Why does a trace count bound states? (Birman–Schwinger principle and Bargmann's bound)

I want to know how many bound states an attractive potential has without solving the Schrödinger equation. The Birman–Schwinger principle is supposed to turn this into a question about the operator |V|^(1/2)(H₀ + E)⁻¹|V|^(1/2), and a trace is then supposed to give Bargmann's bound. I can rearrange the eigenvalue equation so that a bound state at −E gives an eigenvalue 1. What I do not see is why the eigenvalues above 1 count the states below −E, how the argument copes with an unbounded H₀ and a potential that is singular at the origin, or where the factor 1/(2l + 1) comes from.

Can someone derive all this from stated assumptions? My application is a donor in doped silicon, screened by conduction electrons. What does the bound say about the density at which the donor stops binding?

Answer

The number of states below −E is the largest dimension of a subspace on which the quadratic form of H + E is negative. An invertible change of variable turns that form into the form of 1 minus a compact operator, and it leaves dimensions unchanged. Sections 1 to 4 carry this out, sections 5 to 7 take the trace, and sections 8 and 9 treat the donor.

1. Premises and notation

Take one particle of mass m in three dimensions, without spin, with Hilbert space L²(ℝ³) and

H = H₀ + V,   H₀ = −(ħ²/2m)Δ.

The inner product ⟨f, g⟩ is antilinear in its first entry, and † marks the adjoint. The symbol ‖·‖ means the L² norm for a function and the operator norm for an operator. A bound state is an eigenvector with a negative eigenvalue. Eigenvalues are counted with multiplicity, and "above" and "below" are meant strictly.

To remove the constants, put

U = (2m/ħ²)V,   W = −U,   E = ħ²κ²/(2m) with κ > 0,   h = −Δ − W.

Then H = (ħ²/2m)h, and the spectrum of H below −E corresponds to the spectrum of h below −κ². The premises are:

(P1) V is real and V ≤ 0, so that W = |U| ≥ 0.

(P2) W is square integrable: ‖W‖² = ∫ W² d³x < ∞.

(P3) From section 5 on, W is a function of r = |x|, and I = ∫₀^∞ r W(r) dr is finite.

Let S₁ be the space of ψ in L² whose gradient is in L², and S₂ the space of ψ in L² whose Laplacian is in L². These are the Sobolev spaces of orders 1 and 2. The Fourier transform turns −Δ into multiplication by k², so −Δ is self-adjoint on S₂.

The factors 2m/ħ² cancel in the Birman–Schwinger operator:

K(κ) = |V|^(1/2) (H₀ + E)⁻¹ |V|^(1/2) = √W (−Δ + κ²)⁻¹ √W.   (1)

For a compact self-adjoint operator A, write #[A > 1] for the number of its eigenvalues above 1. This number is finite, because the eigenvalues of a compact operator cannot accumulate away from zero.

2. The Hamiltonian is self-adjoint

The resolvent (−Δ + κ²)⁻¹ is convolution with

G(x) = exp(−κ|x|)/(4π|x|),   (2)

since the Fourier transform of G is (1/k) ∫₀^∞ exp(−κr) sin(kr) dr = 1/(k² + κ²). This function is square integrable:

‖G‖² = (1/4π) ∫₀^∞ exp(−2κr) dr = 1/(8πκ).

Define

c(κ) = ‖W‖ ‖G‖ = ‖W‖/√(8πκ).   (3)

Any ψ in S₂ is the convolution of G with (−Δ + κ²)ψ. By the Cauchy–Schwarz inequality, |ψ(x)| ≤ ‖G‖ ‖(−Δ + κ²)ψ‖ at every point. Hence

‖Wψ‖ ≤ ‖W‖ sup|ψ| ≤ c ‖Δψ‖ + cκ² ‖ψ‖.

For large κ we have c < 1. The Kato–Rellich theorem states that a symmetric perturbation with relative bound below 1 preserves self-adjointness, the domain and boundedness from below. So h is self-adjoint on S₂ and bounded below, and the spectral theorem applies to it. A singularity of W is admitted as long as (P2) holds.

3. The operator K is compact, and it factorises

We take (1) to mean the integral operator with kernel √W(x) G(x − y) √W(y). The inequality W(x)W(y) ≤ [W(x)² + W(y)²]/2 bounds the integral of the squared kernel:

∬ W(x) G(x − y)² W(y) d³x d³y ≤ ‖W‖² ‖G‖² = c².

Thus K is a Hilbert–Schmidt operator, hence compact, and ‖K‖ ≤ c. Its kernel is real and symmetric, so it is self-adjoint.

Next introduce

R = (−Δ + κ²)^(−1/2),

which multiplies the Fourier transform by (k² + κ²)^(−1/2). It maps L² one-to-one onto S₁. By Plancherel's theorem, ψ = Rφ satisfies

‖∇ψ‖² + κ²‖ψ‖² = ‖φ‖².   (4)

The product √W R contains a factor that may be unbounded, so we have to show that it is a bounded operator. Let f be a bounded function with bounded support. By (P2), W is integrable over bounded sets, so √W f is in L², and

‖R √W f‖² = ⟨f, Kf⟩ ≤ c ‖f‖².

Such f are dense in L². The map f ↦ R √W f therefore extends to a bounded operator, which we call B†, and the last equation says that

K = BB† ≥ 0.

To identify B, take any φ in L² and any f as above. Then ⟨Bφ, f⟩ = ⟨φ, R √W f⟩ = ⟨Rφ, √W f⟩. Since this holds for all such f, the functions Bφ and √W Rφ agree almost everywhere. With ψ = Rφ we obtain

∫ W |ψ|² d³x = ‖Bφ‖².   (5)

Because BB† is compact, so are B and B†B. The two products have the same nonzero eigenvalues with the same multiplicities. Indeed, if B†Bφ = μφ with μ ≠ 0, then BB†(Bφ) = μ(Bφ). So B maps the one eigenspace into the other, and B†/μ is the inverse of this map. In particular,

#[B†B > 1] = #[K > 1].   (6)

4. The Birman–Schwinger principle

On S₁ define the quadratic form

q[ψ] = ‖∇ψ‖² − ∫ W |ψ|² d³x.

Subtracting (5) from (4) gives, for ψ = Rφ and every κ > 0,

q[ψ] + κ²‖ψ‖² = ‖φ‖² − ‖Bφ‖² = ⟨φ, (1 − B†B)φ⟩.   (7)

For the moment choose κ so large that c < 1. Since ‖B‖² = ‖K‖ ≤ c, the right side of (7) lies between (1 − c)‖φ‖² and ‖φ‖². By (4), its square root is then equivalent to the norm of S₁, so q is a closed form on S₁. It agrees with ⟨ψ, hψ⟩ on S₂, which is dense in S₁. Therefore q is the quadratic form of h, and S₁ is the form domain. From here on κ > 0 is arbitrary again.

Counting lemma. Let A be self-adjoint and bounded below, with quadratic form A[ψ]. Let P be its spectral projection for the interval (−∞, t). Then the rank of P is the largest dimension of a subspace of the form domain on which

A[ψ] < t ‖ψ‖²   for all ψ ≠ 0.

Proof. By the spectral theorem, A[ψ]/‖ψ‖² is the mean of the spectral variable in the normalised spectral measure of ψ. If ψ lies in the range of P, that measure is carried by a bounded interval to the left of t. So ψ is in the form domain and the mean is below t, which makes the range of P a subspace of the stated kind. Conversely, take any subspace of that kind. A nonzero vector in it with Pψ = 0 would have its measure carried by [t, ∞), and its mean would be at least t, a contradiction. So P is one-to-one on the subspace, whose dimension is therefore at most the rank of P. ∎

Applied to −A with t = −1, the lemma also says that for compact self-adjoint A the number #[A > 1] is the largest dimension of a subspace on which ⟨f, Af⟩ > ‖f‖² for all f ≠ 0.

Let N(E) be the rank of the spectral projection of H for (−∞, −E). By the lemma, N(E) is the largest dimension of a subspace of S₁ on which the left side of (7) is negative. The map R is a linear bijection from L² to S₁, so it matches subspaces of equal dimension. Hence N(E) is also the largest dimension of a subspace of L² on which ⟨φ, B†Bφ⟩ > ‖φ‖². By the lemma again this is #[B†B > 1], and (6) gives

N(E) = #[K(κ) > 1].   (8)

The right side is finite. A spectral projection of finite rank belongs to finitely many eigenvalues, so the spectrum of H below −E consists of eigenvalues, and N(E) counts them. Equation (8) is the Birman–Schwinger principle: under (P1) and (P2), for each E > 0, the number of eigenvalues of H below −E equals the number of eigenvalues of K above 1.

Your rearrangement is the boundary case. The polarised form of (7) shows that hψ = −κ²ψ is equivalent to B†Bφ = φ. The vector f = Bφ = √W ψ then satisfies Kf = f.

5. One partial wave at zero energy

Now assume (P3). The operators h, R, B and K commute with rotations. Each therefore acts separately in every subspace of functions

f(x) = v(r) Y_lM(x̂)/r,   ‖f‖² = ∫₀^∞ |v|² dr,

where Y_lM is a normalised spherical harmonic with fixed l and M. The argument of section 4 holds word for word inside this subspace. Let N_l(κ) be the number of eigenvalues of h below −κ² in it. Then N_l(κ) is the number of eigenvalues above 1 of K(κ) restricted to the subspace.

Let N_l be the number of all bound states in the subspace. It does not depend on M, and it does not include the degeneracy 2l + 1. Every negative eigenvalue lies below −κ² for small enough κ, so N_l is the limit of N_l(κ) as κ decreases to 0.

To take this limit, let v be bounded and vanish outside a closed interval within (0, ∞), and put ρ = √W f. With ρ̃ the Fourier transform of ρ,

⟨f, K(κ)f⟩ = ∫ |ρ̃(k)|²/(k² + κ²) d³k/(2π)³,

which grows as κ decreases. In position space G(x − y) increases to 1/(4π|x − y|). Since ρ is in L² and has bounded support, dominated convergence shows that the limit of ⟨f, K(κ)f⟩ is

∬ ρ(x)* ρ(y)/(4π|x − y|) d³x d³y,

where the star denotes complex conjugation.

Write r = |x| and r′ = |y|, and let r₋ and r₊ be the smaller and the larger of the two. The multipole expansion reads

1/(4π|x − y|) = Σ r₋^l/[(2l + 1) r₊^(l+1)] Y_lM(x̂) Y_lM(ŷ)*,

summed over all l and M. The angular integrals select one term. The volume elements supply r²r′², and the two functions f supply 1/(rr′), which leaves a factor rr′ = r₋r₊. So the limit is ⟨v, Z_l v⟩, where Z_l is the integral operator on L²(0, ∞) with kernel

Z_l(r, r′) = √W(r) Γ_l(r, r′) √W(r′),

Γ_l(r, r′) = r₋^(l+1)/[(2l + 1) r₊^l].   (9)

This is where 2l + 1 enters. The functions r^(l+1) and r^(−l) solve the free radial equation −u″ + l(l + 1)u/r² = 0, and their Wronskian is (l + 1) + l = 2l + 1. Division by it makes the slope of Γ_l jump by −1 at r = r′, so Γ_l is the Green function of that equation.

6. The trace and Bargmann's bound

The Green function has the representation

Γ_l(r, r′) = ∫ (s/r)^l (s/r′)^l ds,   with s running from 0 to r₋,

because the integral equals r₋^(2l+1)/[(2l + 1)(r₋r₊)^l]. Consequently Z_l = D_l D_l†, where

(D_l φ)(r) = √W(r) ∫₀^r (s/r)^l φ(s) ds.   (10)

The integral of the squared kernel of D_l is

∫₀^∞ W(r) [∫₀^r (s/r)^(2l) ds] dr = (2l + 1)⁻¹ ∫₀^∞ r W(r) dr.

This is finite by (P3), so D_l is a Hilbert–Schmidt operator. It follows that Z_l is nonnegative and of trace class, with

tr Z_l = I/(2l + 1).   (11)

In particular Z_l is bounded. The relations found in section 5 on a dense set therefore extend to the whole partial wave:

⟨f, K(κ)f⟩ ≤ ⟨v, Z_l v⟩,   and   ⟨f, K(κ)f⟩ → ⟨v, Z_l v⟩ as κ → 0.

By the inequality, ⟨v, Z_l v⟩ > ‖v‖² holds on any subspace on which ⟨f, K(κ)f⟩ > ‖f‖². The lemma gives N_l(κ) ≤ #[Z_l > 1] for every κ.

For the reverse inequality, take the span of the eigenvectors of Z_l with eigenvalues above 1. It has finite dimension, so the convergence is uniform on its unit sphere. For small enough κ we then have ⟨f, K(κ)f⟩ > ‖f‖² on the whole span, and N_l(κ) ≥ #[Z_l > 1]. Together these give the principle at zero energy:

N_l = #[Z_l > 1].   (12)

Let μ₁ ≥ μ₂ ≥ … ≥ 0 be the eigenvalues of Z_l. Each one above 1 contributes 1 to N_l and more than 1 to the sum of the μ_j^p, for any p ≥ 1. The others contribute nothing to N_l and a nonnegative amount to the sum. Hence

N_l ≤ Σ μ_j^p = tr (Z_l^p),   (13)

with strict inequality whenever N_l ≥ 1. For p = 1, equation (11) turns this into Bargmann's bound, valid under (P1) to (P3):

N_l ≤ (2l + 1)⁻¹ ∫₀^∞ r |U(r)| dr,   U = (2m/ħ²)V.   (14)

7. Three consequences

First, the inequality is strict when there is a bound state, so a partial wave with 2l + 1 ≥ I has none. If I ≤ 1, the potential has no bound state at all.

Second, fewer than (I + 1)/2 values of l satisfy 2l + 1 < I. Each contributes (2l + 1)N_l ≤ I states once the degeneracy is included. The total number of bound states is therefore at most I(I + 1)/2.

Third, the coefficient in (14) cannot be lowered. Take a shell with W = γ/δ for b ≤ r ≤ b + δ and W = 0 elsewhere, so that I = γ(b + δ/2). For the trial function v = √W we have ‖v‖² = γ, and ⟨v, Z_l v⟩ is γ² times the mean of Γ_l over the shell in both variables. As δ → 0,

⟨v, Z_l v⟩/‖v‖² → γ Γ_l(b, b) = γb/(2l + 1).

If γb > 2l + 1, a thin enough shell thus has μ₁ > 1, and by (12) it binds. So there are potentials with N_l ≥ 1 whose I lies as close to 2l + 1 as we please.

8. The screened Coulomb potential

Let e be the elementary charge, ε a relative dielectric constant and λ a screening length, and take

V(r) = −e² exp(−r/λ)/(4πεε₀r).   (15)

In terms of the effective Bohr radius a = 4πεε₀ħ²/(me²), this is

W(r) = (2/a) exp(−r/λ)/r.

Here ‖W‖² = 8πλ/a² and I = 2λ/a are both finite, so all three premises hold. Define the coupling

g = 2λ/a.

Bargmann's bound becomes N_l ≤ g/(2l + 1). There is no bound state for g ≤ 1, and none with l ≥ 1 for g ≤ 3.

Equation (12) locates the threshold more closely. Substitute r = λx, where x is now a dimensionless radius. Then Z₀ becomes g times an operator z that contains no parameter:

z(x, x′) = √w(x) min(x, x′) √w(x′),   w(x) = exp(−x)/x.

Let η₁ ≥ η₂ ≥ … be the eigenvalues of z. By (12), the number of s states is the number of j with gη_j > 1. An s state therefore exists for g > g_c = 1/η₁, and none exists for g ≤ g_c.

A lower limit on g_c comes from p = 2 in (13). The trace of z² is the integral of the squared kernel, which is twice the integral over the region x < y:

tr z² = 2 ∫₀^∞ [exp(−y)/y] [∫₀^y x exp(−x) dx] dy
      = 2 ∫₀^∞ [(exp(−y) − exp(−2y))/y − exp(−2y)] dy
      = 2 ln 2 − 1.   (16)

The last step uses Frullani's integral, ∫₀^∞ [exp(−αy) − exp(−α′y)] dy/y = ln(α′/α) for positive α and α′. Since η₁² ≤ tr z²,

g_c ≥ g₁ = (2 ln 2 − 1)^(−1/2) = 1.609.

An upper limit comes from a trial function. By (10), z = dd† with (dφ)(x) = √w(x) ∫₀^x φ(s) ds. Thus η₁ = ‖d‖² ≥ ‖dφ‖²/‖φ‖² for any φ ≠ 0. Choose φ(s) = β exp(−βs) with β > 0. Then ‖φ‖² = β/2, and two uses of Frullani's integral give

‖dφ‖² = ∫₀^∞ exp(−x) [1 − exp(−βx)]² dx/x = ln[(1 + β)²/(1 + 2β)].

With the choice β = 3/2 this yields η₁ ≥ (8/3) ln(5/4), and so

g_c ≤ g₂ = 3/[8 ln(5/4)] = 1.681.   (17)

Because g₂ < 3, the last bound state to disappear as g decreases is an s state. Hence g_c is the threshold for binding of any kind.

The two estimates also limit the second eigenvalue:

η₂² ≤ tr z² − η₁² ≤ 1/g₁² − 1/g₂².

A second s state therefore requires g > (1/g₁² − 1/g₂²)^(−1/2) = 5.57, which is larger than 3. For g₂ < g ≤ 3 the potential has one bound orbital state and no more.

9. Numerical illustration: a screened donor in silicon

The model is a point charge +e in a uniform dielectric with ε = 11.7, the static dielectric constant of silicon (compiled value at 300 K, Ioffe Institute). The electrons are assumed to occupy a single isotropic parabolic band with an assumed mass m = 0.3 mₑ. They form a gas of density n at zero temperature, with two spin states, and the other donors are smeared into a neutralising background. Screening is taken in the linear Thomas–Fermi approximation. The densities found below belong to this model.

The Fermi wave number is k_F = (3π²n)^(1/3) and the Fermi energy is E_F = ħ²k_F²/(2m), so dn/dE_F = mk_F/(π²ħ²). In the linear Thomas–Fermi approximation, a potential energy V changes the local density by −(dn/dE_F)V. Poisson's equation for the donor and this induced charge reads

(−Δ + 1/λ²)V = −(e²/εε₀) δ³(x),

1/λ² = (e²/εε₀) dn/dE_F = 4k_F/(πa).

By (2), with 1/λ in place of κ, its decaying solution is (15). The coupling obeys g² = 4λ²/a² = π/(k_F a). Solving for the density gives

n = π/(3a³g⁶).   (18)

The coupling falls as n rises. Define the Mott density n_c of the model as the density at which g = g_c, where the donor loses its last bound state. The inputs give a = 2.06 nm.

At n = 3 × 10¹⁸ cm⁻³ the screening length is λ = 1.91 nm and g = 1.85. Since g < 2, Bargmann's bound allows at most one s state and no state with l ≥ 1. By (17), the largest eigenvalue of Z₀ is at least g/g₂ = 1.10. This exceeds 1, so the s state exists.

At n = 10¹⁹ cm⁻³ we have λ = 1.56 nm and g = 1.51. Bargmann's bound still allows one s state. But (16) gives tr Z₀² = g²(2 ln 2 − 1) = 0.882, which is less than 1, so by (13) there is none.

The density n is varied in the figure, at fixed ε = 11.7 and m = 0.3 mₑ, to show three limits on the largest eigenvalue μ₁ of Z₀, which must exceed 1 for the donor to bind. The lower limit g/g₂ from the trial function and the upper limit g/g₁ from the trace of Z₀² enclose μ₁ in a narrow strip, and n_c lies between the two densities at which they cross 1. Bargmann's upper limit tr Z₀ = g falls to 1 only at a much higher density.

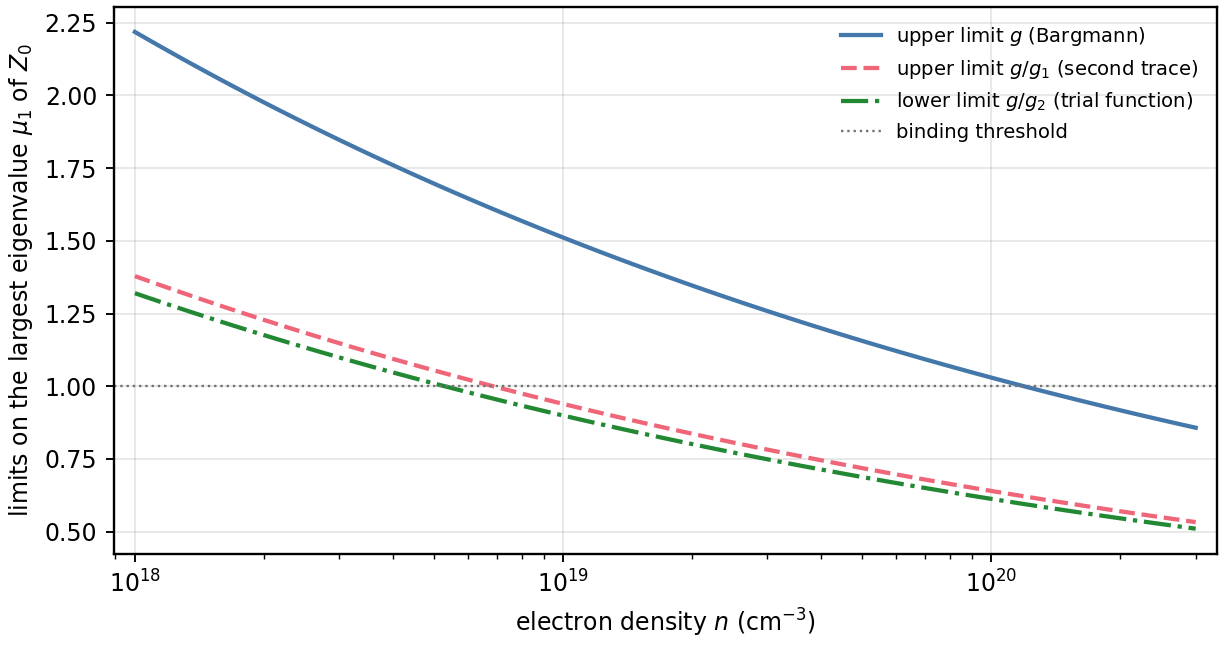

Setting g = 1 in (18), Bargmann's bound alone excludes binding for n ≥ 1.19 × 10²⁰ cm⁻³. Because n varies as g⁻⁶, the second trace lowers this limit by the factor g₁⁶ = 17.3. Inserting g₁ ≤ g_c ≤ g₂ in (18) gives

0.360 ≤ n_c^(1/3) a ≤ 0.392,

and for the model donor in silicon

5.29 × 10¹⁸ cm⁻³ ≤ n_c ≤ 6.87 × 10¹⁸ cm⁻³.